Al activity coefficients from ion-current ratios: what happens when one condition changes?

QUESTION
A mass spectrometer records Al⁺ and Cu⁺ above a model Al-Cu liquid at 1400 K while the Cu fraction rises continuously from 0 to 0.4. How does the activity coefficient of Al obtained at the end respond to each of these changes, made one at a time?

A. The Cu⁺ current is recorded 1.2 times larger throughout.
B. The same gain factor sets in abruptly at x₂ = 0.1.
C. It sets in abruptly at x₂ = 0.3.
D. The logarithm of the gain grows linearly with x₂, from 0 to ln 1.2 at the end.
E. The whole series is run at 1500 K with constant gain.

THE RESULT TO USE
Let 1 = Al and 2 = Cu, with mole fractions x₁ + x₂ = 1. Activities aᵢ = γᵢxᵢ refer to the pure liquids at the same temperature. The vapours are ideal and monatomic, and each current comes from its own element: pᵢ = kᵢTIᵢ. With pᵢ° the vapour pressure of pure i,

Y ≡ ln[(I₂x₁)/(I₁x₂)] = ln(γ₂/γ₁) + ln[(k₁p₂°)/(k₂p₁°)].

In a run with constant k₁/k₂ and T, the last term is constant, so dY = d ln(γ₂/γ₁).

At constant temperature and total pressure, the Gibbs-Duhem equation gives x₁ d ln a₁ + x₂ d ln a₂ = 0. Subtracting x₁ d ln x₁ + x₂ d ln x₂ = dx₁ + dx₂ = 0 leaves x₁ d ln γ₁ + x₂ d ln γ₂ = 0. Putting x₁ = 1 − x₂ gives d ln γ₁ = −x₂ dY. Since γ₁ = 1 in pure Al,

ln γ₁ = −∫ x₂ dY, taken from pure Al to the final composition.

No absolute pressure is needed.

REASONING FIRST
Each change in Y counts with weight x₂ and a minus sign.

A: a constant gain shifts Y but not dY. No effect.
B, C: Y jumps up by ln f, where f is the gain factor. At the jump the weight is s, the value of x₂ there, so ln γ₁ is read too low by s ln f. The later jump does more harm.
D: the same rise is spread evenly over x₂, so its mean weight is half the final x₂. The error lies between those of B and C.
E: this needs a solution model. Take ln γ₁ = wx₂² and ln γ₂ = wx₁², with w = Ω/(RT) and an assumed, temperature-independent Ω = −30 kJ/mol. Heating shrinks |w|, so γ₁ rises towards 1.

CALCULATION
The model gives Y = w(1 − 2x₂) + constant, hence dY = −2w dx₂, and the integral returns ln γ₁ = wx₂². At 1400 K and x₂ = 0.4, ln γ₁ = −0.412 and γ₁ = 0.662.

Shifts from this reference, with x₂ the final Cu fraction:

A: Δ ln γ₁ = 0; γ₁ = 0.662
B: Δ ln γ₁ = −s ln f = −0.0182; γ₁ reads 0.650
C: Δ ln γ₁ = −s ln f = −0.0547; γ₁ reads 0.627
D: Δ ln γ₁ = −(x₂/2) ln f = −0.0365; γ₁ reads 0.638
E: Δ ln γ₁ = wx₂²(T/T′ − 1) = 0.0275; γ₁ = 0.681, where T′ = 1500 K

The error in C is three times that in B, the ratio of the two jump compositions. B to D are reading errors and leave the liquid unchanged; E is a change of the model liquid itself.

The integral ln γ₁ = −∫ x₂ dY can be stopped at any composition on the way, and the plot shows the shift Δ ln γ₁ accumulated up to there, for a gain factor of 1.2 in A to D and a temperature of 1500 K in E, each against the reference at 1400 K. B and C each shift in a single step, the later one deeper, while D and E build up gradually in opposite directions. At the right edge, x₂ = 0.4, the curves reach the values listed above.

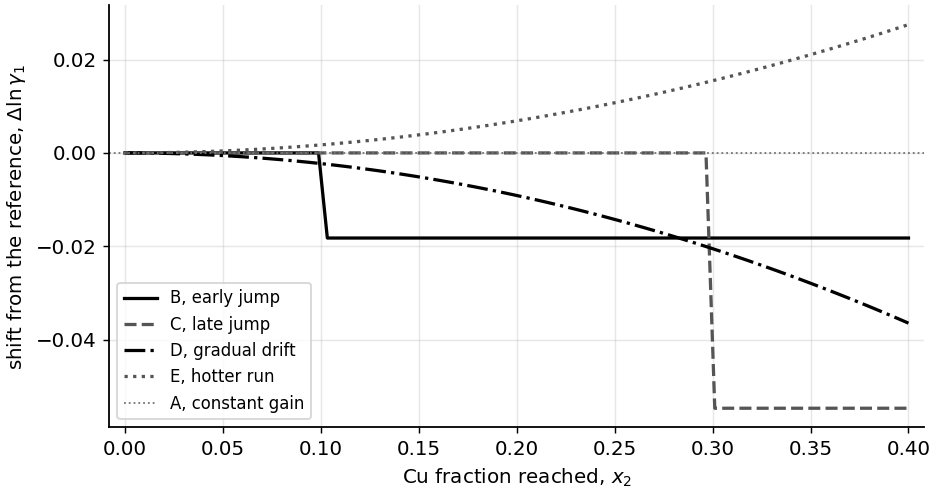

